# The Kosterlitz–Thouless point: essential singularity and logarithmic corrections

## 1. Model and premises

Consider an infinite layer of spins that are confined to a plane, so that the state at position $\mathbf r$ is a single angle $\theta(\mathbf r)$. The energy $H$ of a slowly varying pattern is taken to be

$$\frac{H}{k_BT}=\frac{K_0}{2}\int d^2r\,|\nabla\theta|^2,\qquad K_0=\frac{J}{k_BT}. \tag{1}$$

The stiffness $J$ is an energy, and $K_0$ is its dimensionless form. The description holds down to a shortest length $a$, the cutoff.

Because $\theta$ is defined modulo $2\pi$, it can change by $2\pi q$, with integer $q$, around a closed loop. The enclosed defect is a **vortex** of charge $q$. Its core costs an energy $E_c$ and therefore carries the Boltzmann weight $y_0=e^{-E_c/k_BT}$, called the **fugacity**. Vortex positions are counted with the measure $d^2r/a^2$.

We seek the long-distance stiffness, the correlation length $\xi$, the free energy and the correlation function

$$G(r)=\langle\cos[\theta(\mathbf r)-\theta(0)]\rangle .$$

The method is renormalisation. We raise the cutoff in small steps, $a_\ell=ae^{\ell}$, and absorb the vortex pairs smaller than $a_\ell$ into running parameters $K(\ell)$ and $y(\ell)$, which start from $K_0$ and $y_0$. The results rest on four premises.

- **P1.** $J$ and $E_c$ are positive constants, and the vortices have charges $\pm1$.
- **P2.** The vortices are dilute, so we work to order $y^2$. A removed pair is treated as a point dipole, to second order in the slowly varying field of the other vortices.
- **P3.** Near the transition the equations for $K(\ell)$ and $y(\ell)$ are kept to second order in $\pi K-2$ and $y$.
- **P4.** If the stiffness falls to $\pi K=2-x_m$, with a fixed $x_m>0$, the remaining vortices are taken to be unbound. At this matching point the correlation length is a finite multiple $\lambda$ of the current cutoff, and the free energy per cutoff cell is finite and nonzero.

## 2. The interaction between vortices

Split the angle into a smooth part and a vortex part, $\theta=\theta_s+\theta_v$. For charges $q_i$ at positions $\mathbf r_i$, the vortex part is a sum of polar angles, $\theta_v=\sum_iq_i\arg(\mathbf r-\mathbf r_i)$. With $\hat{\mathbf z}$ the normal to the layer, its gradient is

$$\nabla\theta_v=\hat{\mathbf z}\times\nabla\psi,\qquad \psi=\sum_iq_i\ln\frac{|\mathbf r-\mathbf r_i|}{a},\qquad \nabla^2\psi=2\pi\sum_iq_i\,\delta(\mathbf r-\mathbf r_i).$$

The field $\hat{\mathbf z}\times\nabla\psi$ has zero divergence. The cross term $\int\nabla\theta_s\cdot\nabla\theta_v$ in (1) therefore vanishes on integration by parts, and the two parts fluctuate independently.

An isolated vortex has $|\nabla\theta|=1/r$. In a layer of size $L$ it costs $\pi K_0\ln(L/a)$ in units of $k_BT$, which diverges with $L$. We therefore keep neutral configurations, $\sum_iq_i=0$. Integrating by parts and assigning the self-energies to $E_c$ gives

$$\frac{H_v}{k_BT}=\frac{K_0}{2}\int d^2r\,|\nabla\psi|^2=-2\pi K_0\sum_{i<j}q_iq_j\ln\frac{r_{ij}}{a}, \tag{2}$$

where $r_{ij}=|\mathbf r_i-\mathbf r_j|$. For two opposite charges a distance $r$ apart, (2) states that

$$\int d^2r'\,|\nabla\psi|^2=4\pi\ln\frac ra . \tag{3}$$

At the cutoff $a_\ell$, a configuration of $N$ vortices thus has the statistical weight

$$W=\left(\frac{y}{a_\ell^2}\right)^{N}\prod_{i<j}\left(\frac{r_{ij}}{a_\ell}\right)^{2\pi Kq_iq_j}. \tag{4}$$

## 3. The flow equations

**Step 1: count the smallest pairs.** Take the pairs whose separation lies between $a_\ell$ and $a_\ell(1+d\ell)$. By (4) each has the weight $y^2/a_\ell^4$, and its separation vector $\mathbf d$ lies in a ring of area $2\pi a_\ell^2\,d\ell$. Their number per unit area is

$$dn=\frac{2\pi y^2}{a_\ell^2}\,d\ell . \tag{5}$$

**Step 2: let them polarise.** Let $\psi$ now be the field of all the other vortices, and let $\mathbf d$ point from the negative to the positive charge. By (4) and P2 the pair acquires the factor $\exp(2\pi K\,\mathbf d\cdot\nabla\psi)$. On averaging over the direction of $\mathbf d$, the linear term vanishes and the squared cosine gives $1/2$:

$$\left\langle e^{2\pi K\,\mathbf d\cdot\nabla\psi}\right\rangle=1+\pi^2K^2a_\ell^2\,|\nabla\psi|^2 .$$

**Step 3: sum over them.** Dilute pairs are independent, so the sum over any number of them is an exponential. It multiplies the partition function $Z$ by

$$\exp\int d^2r\left[\frac{2\pi y^2}{a_\ell^2}+2\pi^3K^2y^2\,|\nabla\psi|^2\right]d\ell .$$

The first term contributes to the free energy. The second has the form of the energy (2), with the opposite sign, and so lowers $K/2$ by $2\pi^3K^2y^2\,d\ell$.

**Step 4: restore the form of the weight.** Neutrality gives $0=(\sum_iq_i)^2=N+2\sum_{i<j}q_iq_j$. The cutoff therefore enters (4) through the factor $(y\,a_\ell^{\pi K-2})^N$. The weight is unchanged by the increase of $a_\ell$ if $y$ is multiplied by $e^{(2-\pi K)d\ell}$.

Steps 3 and 4 give the Kosterlitz equations:

$$\frac{dK^{-1}}{d\ell}=4\pi^3y^2,\qquad \frac{dy}{d\ell}=(2-\pi K)\,y . \tag{6}$$

The stiffness decreases as long as $y$ is nonzero. The fugacity shrinks while $\pi K>2$ and grows while $\pi K<2$.

## 4. A conserved quantity and the transition temperature

Introduce the variables

$$x=\pi K-2,\qquad z=4\pi y .$$

The first equation of (6) reads $dK/d\ell=-4\pi^3K^2y^2$, which becomes $dx/d\ell=-(1+x/2)^2z^2$. Under P3 the flow is

$$\frac{dx}{d\ell}=-z^2,\qquad \frac{dz}{d\ell}=-xz . \tag{7}$$

Both $d(x^2)/d\ell$ and $d(z^2)/d\ell$ equal $-2xz^2$. Their difference vanishes, so

$$D=x^2-z^2=x^2-16\pi^2y^2 \tag{8}$$

is conserved. The trajectories are hyperbolas in the $(x,z)$ plane, and the temperature selects one of them through the starting values

$$x_0=\frac{\pi J}{k_BT}-2,\qquad z_0=4\pi e^{-E_c/k_BT}.$$

If $x_0>z_0$, the trajectory ends on the axis $z=0$, and no vortices remain at long distances. If $|x_0|<z_0$, then $D<0$ and $z$ cannot vanish, so $x$ keeps falling until it reaches the matching point of P4. The line $x=z$ separates the two cases and defines the Kosterlitz–Thouless (KT) temperature:

$$\frac{\pi J}{k_BT_{KT}}-2=4\pi e^{-E_c/k_BT_{KT}}\equiv x_c . \tag{9}$$

As the temperature rises, the left side falls from infinity to $-2$ and the positive right side grows. Equation (9) therefore has a single root.

Define the reduced temperature $t=(T-T_{KT})/T_{KT}$. The starting values obey $T\,dx_0/dT=-(x_0+2)$ and $T\,dz_0/dT=z_0E_c/k_BT$. Expanding $D=x_0^2-z_0^2$ about $x_0=z_0=x_c$ gives

$$D=-b^2t+O(t^2),\qquad b^2=2x_c(x_c+2)+2x_c^2\,\frac{E_c}{k_BT_{KT}} . \tag{10}$$

The positive constant $b$ depends on the ratio $E_c/J$. We write $s=\sqrt{|D|}$, so that $s=b|t|^{1/2}[1+O(t)]$ on both sides of the transition.

## 5. Below the transition: a square-root cusp

For $t<0$ we have $D=s^2$, and (7) reduces to $dx/d\ell=-(x^2-s^2)$. Differentiation confirms the solution

$$x=s\coth[s(\ell+\ell_0)],\qquad z=\frac{s}{\sinh[s(\ell+\ell_0)]},$$

where $\ell_0$ is fixed by $\tanh(s\ell_0)=s/x_0$. As $\ell\to\infty$, $z$ tends to zero and $x$ tends to $s$. The long-distance stiffness $K_R=K(\infty)$ is then given by $\pi K_R=2+s$, or, to leading order in $t$,

$$\pi K_R=2+b\,|t|^{1/2}. \tag{11}$$

As $T$ approaches $T_{KT}$ from below, $K_R$ reaches $2/\pi$ with infinite slope. This limiting value is independent of $J$ and $E_c$.

## 6. Above the transition: the essential singularity

For small $t>0$ we have $D=-s^2$, and (7) reduces to $dx/d\ell=-(x^2+s^2)$. The solution is

$$x=s\cot[s(\ell+\ell_0)],\qquad z=\frac{s}{\sin[s(\ell+\ell_0)]}, \tag{12}$$

with $\tan(s\ell_0)=s/x_0$. The value $\ell^*$ at which the flow reaches the matching point $x=-x_m$ follows by separating variables:

$$\ell^*=\int_{-x_m}^{x_0}\frac{dx}{x^2+s^2}=\frac1s\left[\arctan\frac{x_0}{s}+\arctan\frac{x_m}{s}\right]. \tag{13}$$

For $s\ll x_0$ and $s\ll x_m$, use $\arctan(x/s)=\pi/2-s/x+O(s^3)$ in each term. Together with (10), this gives

$$\ell^*=\frac{\pi}{b\,t^{1/2}}-\frac1{x_c}-\frac1{x_m}+O(t^{1/2}). \tag{14}$$

The divergent term comes from the passage through the region $|x|\lesssim s$. That region has a width of order $s$ and is crossed at a rate of order $s^2$.

By P4 the correlation length is $\xi=\lambda ae^{\ell^*}$. As $t\to0^+$, therefore,

$$\xi\simeq\xi_0\exp\left(\frac{\pi}{b\,t^{1/2}}\right),\qquad \xi_0=\lambda a\,e^{-1/x_c-1/x_m}. \tag{15}$$

The matching constants $\lambda$ and $x_m$ enter the prefactor and leave the divergent exponent unchanged. The same $b$ appears in (11) and (15), so the amplitude of the stiffness cusp fixes the growth of $\xi$.

A power law $\xi\propto t^{-\nu}$ would have the constant logarithmic slope $-d\ln\xi/d\ln t=\nu$. For (15) this slope is $\pi/(2bt^{1/2})$, which grows without bound. Thus $\xi$ diverges faster than any power of $1/t$, and this is the **essential singularity**.

## 7. The free energy

Let $f=-(\ln Z)/A$ be the free energy per area $A$ in units of $k_BT$. Step 3 shows that each removed shell of pairs contributes $-dn$ to it. Let $f_s$ be the contribution of the Gaussian field $\theta_s$, which is smooth in $T$, and let $\phi_m$ be the free energy per cutoff cell of the vortices left at $\ell^*$. Then

$$f=f_s-\frac{2\pi}{a^2}\int_0^{\ell^*}y^2e^{-2\ell}\,d\ell+\frac{\phi_m}{a^2}\,e^{-2\ell^*}. \tag{16}$$

To examine the integral, put $u=\ell+\ell_0$ and expand (12):

$$16\pi^2y^2=\frac{s^2}{\sin^2 su}=\frac1{u^2}+\frac{s^2}{3}+\dots$$

This is a power series in $s^2=-D$, and so is $\ell_0$. The solution below the transition gives the same series in $D$. Each coefficient grows at most as a power of $\ell$, so the factor $e^{-2\ell}$ makes its integral to infinity finite. The shells thus supply a series in whole powers of $t$, common to both sides, which we count as background.

We define the singular part as the last term of (16), the contribution of the scales beyond $\ell^*$. Since $ae^{\ell^*}=\xi/\lambda$,

$$f_{\rm sing}=\frac{\lambda^2\phi_m}{\xi^2}\propto\exp\left(-\frac{2\pi}{b\,t^{1/2}}\right). \tag{17}$$

Each derivative of this exponential with respect to $t$ is the same exponential times a polynomial in $t^{-1/2}$, and so tends to zero as $t\to0^+$. The heat capacity involves the first and second temperature derivatives of $f$. It therefore receives neither a divergence nor a jump from (17).

## 8. At the transition: logarithmic corrections

### The stiffness

At $t=0$ we have $x=z$, and (7) becomes $dx/d\ell=-x^2$. Hence $d(1/x)/d\ell=1$ and

$$x(\ell)=\frac1{\ell+1/x_c}.$$

Define $K(L)$ as the running stiffness at $\ell=\ln(L/a)$, that is, with all pairs smaller than $L$ removed. From $K=(2/\pi)(1+x/2)$,

$$K(L)=\frac2\pi\left[1+\frac{1}{2\ln(L/a)+C}\right],\qquad C=\frac2{x_c}. \tag{18}$$

The stiffness approaches $2/\pi$ from above, as the inverse of a logarithm.

A cubic term $-cx^3$ added to $dx/d\ell$ would give $d(1/x)/d\ell=1+cx$, and so would add $c\ln\ell$ to $1/x$ at large $\ell$. The constancy of $C$ therefore rests on P3, while the leading correction $1/[2\ln(L/a)]$ survives such a term.

### The correlation function

Since $\theta_s$ and $\theta_v$ are independent, $G=\langle e^{i[\theta(\mathbf r)-\theta(0)]}\rangle$ is a product $G_sG_v$. Write $\ell_r=\ln(r/a)$ and take $r\gg a$.

**Smooth part.** By equipartition, the Fourier mode of $\theta_s$ with wave vector $\mathbf k$ has the variance $1/(K_0k^2)$. Therefore

$$\langle[\theta_s(\mathbf r)-\theta_s(0)]^2\rangle=\frac2{K_0}\int_{k<1/a}\frac{d^2k}{(2\pi)^2}\,\frac{1-\cos\mathbf k\cdot\mathbf r}{k^2}=\frac{\ell_r}{\pi K_0}+\text{const}.$$

The logarithm comes from $1/r<k<1/a$, where the cosine averages out. A Gaussian variable $X$ of zero mean obeys $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$, so $\ln G_s=-\ell_r/(2\pi K_0)$ up to a constant.

**Vortex part.** We work to logarithmic accuracy: we keep the pairs with $a_\ell<r$ and, for each shell, the term proportional to $\ln(r/a_\ell)$. A small pair at position $\mathbf R$ changes the angle difference between the two points by

$$\mathbf d\cdot(\hat{\mathbf z}\times\nabla w),\qquad w(\mathbf R)=\ln\frac{|\mathbf R-\mathbf r|}{|\mathbf R|}.$$

Repeat Step 2 with $i$ times this quantity added to the exponent. The direction average acquires two new terms. One is proportional to $\nabla\psi\cdot(\hat{\mathbf z}\times\nabla w)$ and integrates to zero over $\mathbf R$, because $\hat{\mathbf z}\times\nabla w$ has zero divergence. The other is $-a_\ell^2|\nabla w|^2/4$.

The function $w$ is the field $\psi$ of two opposite charges a distance $r$ apart. By (3), at the cutoff $a_\ell$, its squared gradient integrates to $4\pi(\ell_r-\ell)$. Multiplying by the density (5) and using (6) gives

$$d\ln G_v=-2\pi^2y^2(\ell_r-\ell)\,d\ell=-\frac{\ell_r-\ell}{2\pi}\,\frac{dK^{-1}}{d\ell}\,d\ell . \tag{19}$$

Integrate (19) by parts from $0$ to $\ell_r$. The boundary term is $+\ell_r/(2\pi K_0)$ and cancels $\ln G_s$, leaving

$$\ln G(r)=-\int_0^{\ell_r}\frac{d\ell}{2\pi K(\ell)}+\text{const}. \tag{20}$$

Each scale thus contributes to the decay according to its own stiffness. At $T_{KT}$, equation (18) gives

$$\frac1{2\pi K(\ell)}=\frac14-\frac1{4(2\ell+C+1)}.$$

The first term integrates to $\ell_r/4$ and the second to a logarithm with coefficient $1/8$:

$$G(r)\propto\left(\frac ar\right)^{1/4}\left[1+\frac{2\ln(r/a)}{C+1}\right]^{1/8}. \tag{21}$$

For $\ln(r/a)\gg C$ this becomes

$$G(r)\propto r^{-1/4}\,[\ln(r/a)]^{1/8}.$$

Both exponents are independent of $J$ and $E_c$. The cubic term considered above would change $x$ by an amount of order $(\ln\ell)/\ell^2$. Its integral in (20) is finite, so it would alter the amplitude of $G$ and leave both exponents unchanged.

## 9. Illustration: neutron correlation length of a model magnet

Take a crystal of uncoupled easy-plane magnetic layers, each obeying the flow (7) over the whole range from $x_0$ to $-x_m$. The assumed parameters are $J=$ 3 meV, $E_c=$ 15 meV and $a=$ 0.5 nm, with assumed matching constants $x_m=$ 0.5 and $\lambda=$ 1. The results describe this model and are not data for BaNi₂V₂O₈ or any other compound.

We take the energy-integrated neutron intensity to be proportional to the Fourier transform $S(k)$ of $G(r)$, with $k$ the in-plane distance from the magnetic peak. Above $T_{KT}$ we assume the line shape

$$S(k)\propto\frac1{1+k^2\xi^2},$$

whose half width at half maximum is $\kappa=1/\xi$.

**The critical constants.** The root of (9) is $T_{KT}=$ 47.24 K. There $x_c=$ 0.315, and the starting fugacity is $y_0=$ 0.0251. Equation (10) gives $b=$ 1.48, so the coefficient in the exponent of (15) is $\pi/b=$ 2.12. The constant in (18) is $C=$ 6.34.

**At and below the transition.** At $T_{KT}$ and a length of 1000 nm, the stiffness (18) still exceeds $2/\pi$ by 4.64 percent. At the same distance the logarithmic factor in (21) is 1.15. At $t=$ −0.01 the solution of Section 5 gives $\pi K_R=2+s=$ 2.150, and the leading form (11) gives 2.148.

**Above the transition.** The table uses $s=\sqrt{z_0^2-x_0^2}$ at each temperature. The values of $\xi$ and $\kappa$ follow from (13), and the asymptotic form (14) is listed without its remainder.

| $t$ | $T$ (K) | $\ell^*$ from (13) | $\ell^*$ from (14) | $\xi$ (nm) | $\kappa$ (nm⁻¹) |
|---|---|---|---|---|---|
| 0.01 | 47.71 | 16.33 | 16.04 | 6.2 × 10⁶ | 1.6 × 10⁻⁷ |
| 0.02 | 48.18 | 10.26 | 9.83 | 1.4 × 10⁴ | 7.0 × 10⁻⁵ |
| 0.05 | 49.60 | 5.04 | 4.32 | 77 | 0.013 |
| 0.1 | 51.96 | 2.58 | 1.54 | 6.6 | 0.15 |

The two values of $\ell^*$ approach each other as $t$ decreases. From the last row to the first, a cooling of 4.3 K, the correlation length grows by more than five orders of magnitude.

**What an instrument resolves.** Assume that the smallest measurable half width is 0.01 nm⁻¹, which corresponds to $\xi=$ 100 nm. By (13) the line narrows to this width at $t=$ 0.0471, or 2.23 K above the transition. At that point $s=$ 0.307 exceeds $x_0=$ 0.211, so the condition $s\ll x_0$ behind (15) is not met.

A straight line through this point and the last row of the table, on a plot of $\ln\xi$ against $t^{-1/2}$, has the slope 1.88. This is 11 percent below the limiting slope $\pi/b$. Reading the resolved line widths with (15) would therefore give an apparent $b$ of 1.67, larger than the model's value of 1.48.

The correlation length from (13) lies above the asymptotic form (15) and closes in on it only slowly, mostly beyond the resolution limit of 100 nm. The figure shows both on a logarithmic scale against $t^{-1/2}$, for $J=$ 3 meV, $E_c=$ 15 meV and $x_m=$ 0.5, with the transition approached toward the right. The straight line through the two resolved points is shallower than (15) and falls increasingly short of $\xi$ when extended toward $T_{KT}$.

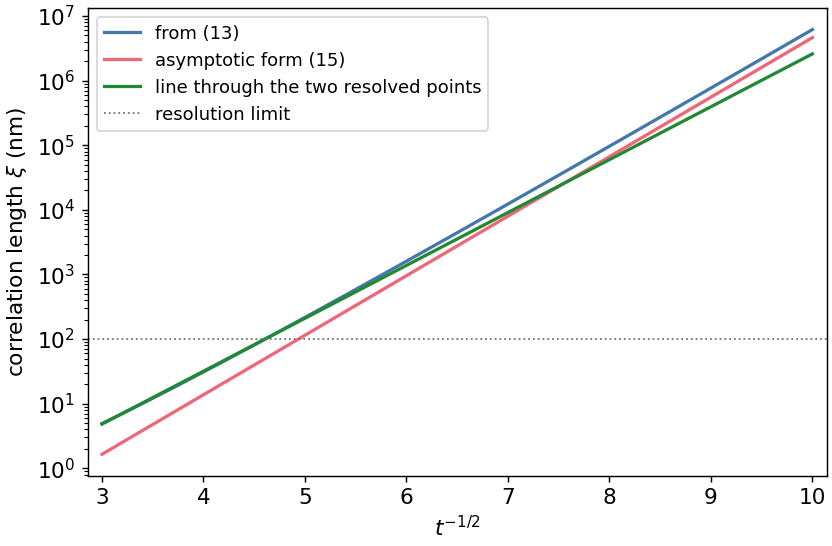

